# Reflection formula for free-bound Franck-Condon factors in cold photoassociation

Two cold atoms with collision energy $E$ absorb a photon and form an excited molecule in vibrational level $v$. The free-bound Franck-Condon factor is $|\langle v|E\rangle|^2$. This page derives

$$|\langle v|E\rangle|^2=\frac{dE_v}{dv}\,\frac{|\psi_E(R_c)|^2}{D_c},\qquad D_c=\left|\frac{d(V_e-V_g)}{dR}\right|_{R_c},$$

where $\psi_E$ is the scattering function and $R_c$ the Condon point.

## Conventions and premises

The reduced mass is $\mu$. $V_g$ and $V_e$ are the radial potentials of the ground and excited states. $V_g$ and $E$ are measured from the ground-state dissociation limit. $V_e$ and $E_v$ are measured from the excited-state limit, so that the atomic excitation energy is removed from both. The Condon point satisfies

$$V_e(R_c)-V_g(R_c)=E_v-E .$$

At $R_c$ both radial functions have the same local wavenumber.

1. Each electronic state is one channel, and the collision is an s wave.
2. Beyond the van der Waals length $R_{\rm vdW}$ of the ground state, $V_g=0$. The outer turning point $R_t$ of level $v$, where $V_e(R_t)=E_v$, lies in this region.
3. In a window around $R_t$ that contains $R_c$ and the last lobes of the bound function, $V_e$ is linear with slope $F=V_e'(R_t)>0$.
4. Further in, the bound function is semiclassical (WKB), and there is no second Condon point. The two phases are then nowhere stationary relative to each other inside the window's inner edge, and that region is dropped from the overlap.
5. $E$ is small enough that $E/F$ is small against $|R_c-a|$, with $a$ the scattering length.

By premise 2, $D_c=|V_e'(R_c)|$, and by premise 3 this equals $F$.

## Step 1: the scattering function per unit energy

Put a wall at a large distance $L$. The box states have the outer form $\sqrt{2/L}\,\sin(kR+\delta)$ with $kL+\delta=n\pi$ and $E=\hbar^2k^2/2\mu$. As $L\to\infty$ the change of $\delta$ with $k$ drops out against $L$, so

$$\frac{dE}{dn}=\frac{\hbar^2k}{\mu}\,\frac{\pi}{L}.$$

A function normalised per unit energy is the box state divided by $\sqrt{dE/dn}$. Its squared amplitude is

$$A^2=\frac{2}{L}\,\frac{\mu L}{\pi\hbar^2k}=\frac{2\mu}{\pi\hbar^2k}.$$

Near threshold the s-wave phase is $\delta=-ka$. In the region where $V_g=0$,

$$\psi_E(R)=\sqrt{\frac{2\mu}{\pi\hbar^2k}}\;\sin k(R-a).$$

## Step 2: the bound function near its outer turning point

Let $k_e(R)=\sqrt{2\mu(E_v-V_e)}/\hbar$. The WKB form on the inner side of $R_t$ is

$$\phi_v(R)=\frac{C}{\sqrt{k_e}}\sin\!\left(\int_R^{R_t}k_e\,dR'+\frac{\pi}{4}\right).$$

The function is normalised to one. Replacing the squared sine by its mean $1/2$ gives

$$\frac{C^2}{2}\int\frac{dR}{k_e}=1 .$$

The quantisation condition is $\int k_e\,dR=\pi(v+\gamma)$, with $\gamma$ independent of energy. In its derivative with respect to $v$ the end points contribute nothing, because $k_e$ vanishes at a turning point and a hard wall does not move. Since $\partial k_e/\partial E_v=\mu/(\hbar^2k_e)$,

$$\frac{\mu}{\hbar^2}\,\frac{dE_v}{dv}\int\frac{dR}{k_e}=\pi
\quad\Rightarrow\quad
C^2=\frac{2\mu}{\pi\hbar^2}\,\frac{dE_v}{dv}.$$

In the linear window define

$$l=\left(\frac{\hbar^2}{2\mu F}\right)^{1/3},\qquad u=\frac{R-R_t}{l}.$$

The radial equation becomes $\phi''(u)=u\,\phi(u)$, and the solution that decays outwards is $\phi_v=N\,{\rm Ai}(u)$. For large $z=-u$,

$${\rm Ai}(-z)\to\pi^{-1/2}z^{-1/4}\sin\!\left(\tfrac23z^{3/2}+\tfrac{\pi}{4}\right).$$

In the same window $k_e=\sqrt z/l$, so the WKB phase is also $\tfrac23z^{3/2}+\pi/4$. Equal amplitudes require $N=C\sqrt{\pi l}$. With $2\mu/\hbar^2=1/(Fl^3)$,

$$N^2=\frac{2\mu l}{\hbar^2}\,\frac{dE_v}{dv}=\frac{1}{Fl^2}\,\frac{dE_v}{dv}.$$

## Step 3: the overlap integral

Define $g(s)=\int_{-\infty}^{\infty}{\rm Ai}(u)\,e^{su}\,du$ for ${\rm Re}\,s>0$. Multiply ${\rm Ai}''=u\,{\rm Ai}$ by $e^{su}$ and integrate. Two integrations by parts turn the left side into $s^2g$, and the right side is $g'(s)$. Since $g\to\int{\rm Ai}\,du=1$ as $s\to0$,

$$g(s)=e^{s^3/3}.$$

By premise 4 the inner part of the overlap is removed smoothly. The damping factor $e^{\epsilon u}$ with $\epsilon\to0^+$ does this in the linear problem. Setting $s=\epsilon+ikl$ and taking the limit gives

$$\int{\rm Ai}(u)\,e^{iklu}\,du=e^{-i(kl)^3/3}.$$

With $R=R_t+lu$, the imaginary part of $e^{ik(R_t-a)}$ times this result yields

$$\langle v|E\rangle=N\,l\,A\,\sin\!\left[k(R_t-a)-\frac{(kl)^3}{3}\right].$$

The definition of $l$ gives $(kl)^3=kE/F$. The overlap therefore samples the scattering function at one point:

$$\langle v|E\rangle=\sqrt{\frac{1}{F}\frac{dE_v}{dv}}\;\psi_E(R_*),\qquad R_*=R_t-\frac{E}{3F}.$$

## Step 4: from the sampling point to the Condon point

In the window, $V_e(R)=E_v+F(R-R_t)$ and $V_g=0$. The Condon condition gives

$$R_c=R_t-\frac{E}{F},\qquad R_*=R_c+\frac{2E}{3F}.$$

Replacing $R_*$ by $R_c$ changes the phase of the sine by $2kE/3F$, and the sine itself by no more than that amount. Relative to $R_c-a$ the displacement is $2E/[3F(R_c-a)]$, which premise 5 makes small. Squaring, with $F=D_c$, gives

$$\boxed{|\langle v|E\rangle|^2=\frac{dE_v}{dv}\,\frac{|\psi_E(R_c)|^2}{D_c}
=\frac{dE_v}{dv}\,\frac{1}{D_c}\,\frac{2\mu}{\pi\hbar^2k}\,\sin^2k(R_c-a)}$$

The factor has the dimension of an inverse energy, because $\psi_E$ is normalised per unit energy.

## Step 5: threshold scaling and nodes

For $x=k(R_c-a)$ the bounds $x^2-x^4/3\le\sin^2x\le x^2$ hold. When $x^2\ll3$,

$$|\langle v|E\rangle|^2\simeq\frac{dE_v}{dv}\,\frac{1}{D_c}\,\frac{2\mu}{\pi\hbar^2}\,k\,(R_c-a)^2 .$$

At a fixed level the factor grows as $k$, that is, as $\sqrt E$.

Now fix $E$ and go from level to level. Each level has its own $R_c$, and the boxed formula can be inverted:

$$|\psi_E(R_c)|^2=D_c\left(\frac{dE_v}{dv}\right)^{-1}|\langle v|E\rangle|^2 .$$

If the electronic transition dipole is constant over the range of $R_c$, the line strengths are proportional to the Franck-Condon factors. They then map the scattering density point by point, and lines fade where $R_c$ passes a node. If $a>R_{\rm vdW}$, one such node lies at $R_c=a$.

## Check on a solvable well

Take $\hbar=\mu=1$, $V_e=R^2/2$ for $R>0$ and a hard wall at $R=0$ in both states, with $V_g=0$ outside the wall. Then $a=0$. The bound levels are the odd oscillator states, with $E_n=2n+3/2$ and $dE_n/dn=2$. The Condon point is $R_c=\sqrt{2E_n-k^2}$, and $D_c=R_c$.

For $n=10$ and $k=1/5$, numerical integration over the full oscillator function gives 0.90729. The boxed formula gives 0.90713. The relative difference is 0.017 percent.

## Numerical illustration: a model of the Na$_2$ A state below 3s+3p

The model uses the sodium mass and gives the excited state an assumed attractive tail $V_e=-C_3/R^3$ below the 3s+3p limit. Rotation and fine structure are left out. The results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| atomic mass | 22.99 amu | given |
| $C_3$ | 0.05 eV nm³ | assumed |
| ground-state $C_6$, used for $R_{\rm vdW}$ | 0.001 eV nm⁶ | assumed |
| scattering length $a$ | 5 nm | assumed |
| binding energy $B=-E_v$ | 0.08 meV | given |
| collision energy $E/k_B$ | 0.0001 K | given |

**Geometry.** The van der Waals length $R_{\rm vdW}=\tfrac12(2\mu C_6/\hbar^2)^{1/4}$ is 2.42 nm. The turning point $R_t=(C_3/B)^{1/3}$ is 8.55 nm, which lies in the region where the model sets $V_g=0$. The Condon point is

$$R_c=\left(\frac{C_3}{B+E}\right)^{1/3}.$$

It lies 3.1 × 10⁻⁴ nm inside $R_t$. The Airy length $l$ is 0.402 nm.

**Level spacing.** Step 2 needs $\int dR/k_e$. The model continues the tail inwards to $R=0$, where the integrand vanishes as $R^{3/2}$. With $x=R/R_t$,

$$\int_0^{R_t}\frac{dR}{k_e}=\frac{\hbar R_t}{\sqrt{2\mu B}}\,J,\qquad
J=\int_0^1\frac{x^{3/2}\,dx}{\sqrt{1-x^3}}=\frac13\,{\rm B}\!\left(\tfrac56,\tfrac12\right),$$

where ${\rm B}(p,q)$ is Euler's beta function. Hence

$$\frac{dE_v}{dv}=\frac{\pi\hbar}{J\,R_t}\sqrt{\frac{2B}{\mu}},$$

which is 0.0119 meV.

**Slope and phase.** The slope $D_c=3C_3/R_c^4$ is 0.0281 meV/nm. The wavenumber $k$ is 0.0688 nm⁻¹, so $k(R_c-a)$ is 0.244.

**Result.** The boxed formula gives

$|\langle v|E\rangle|^2$ = 62.9 meV⁻¹.

The threshold form of Step 5 gives 64.2 meV⁻¹. In the same model the node at $R_c=a$ corresponds to the binding energy $C_3/a^3-E$, which is 0.400 meV. A level at that binding energy has zero line strength in the reflection formula.

The binding energy $B$ is varied continuously in the plot of the boxed formula, for two scattering lengths, with $E/k_B$ = 0.0001 K, $C_3$ = 0.05 eV nm³ and the sodium mass held fixed. Each curve dips sharply where $R_c$ passes the node at $a$. For the smaller scattering length the dip lies at a larger binding energy.

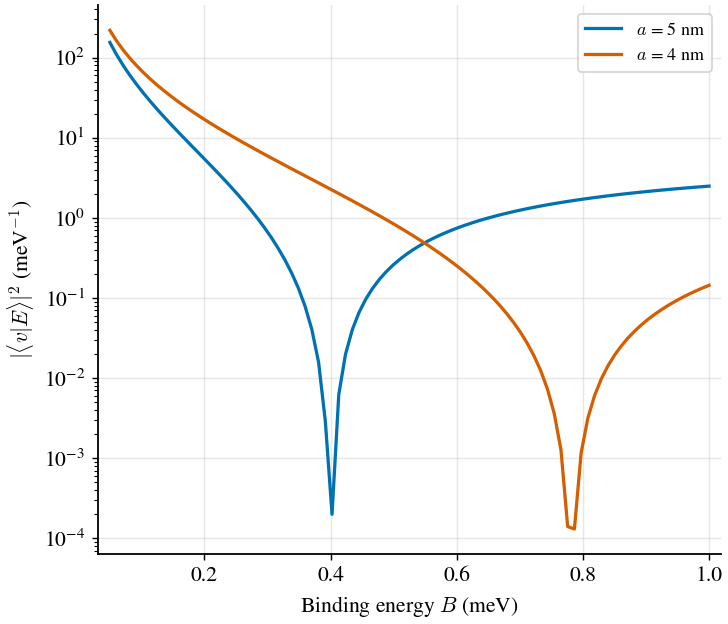

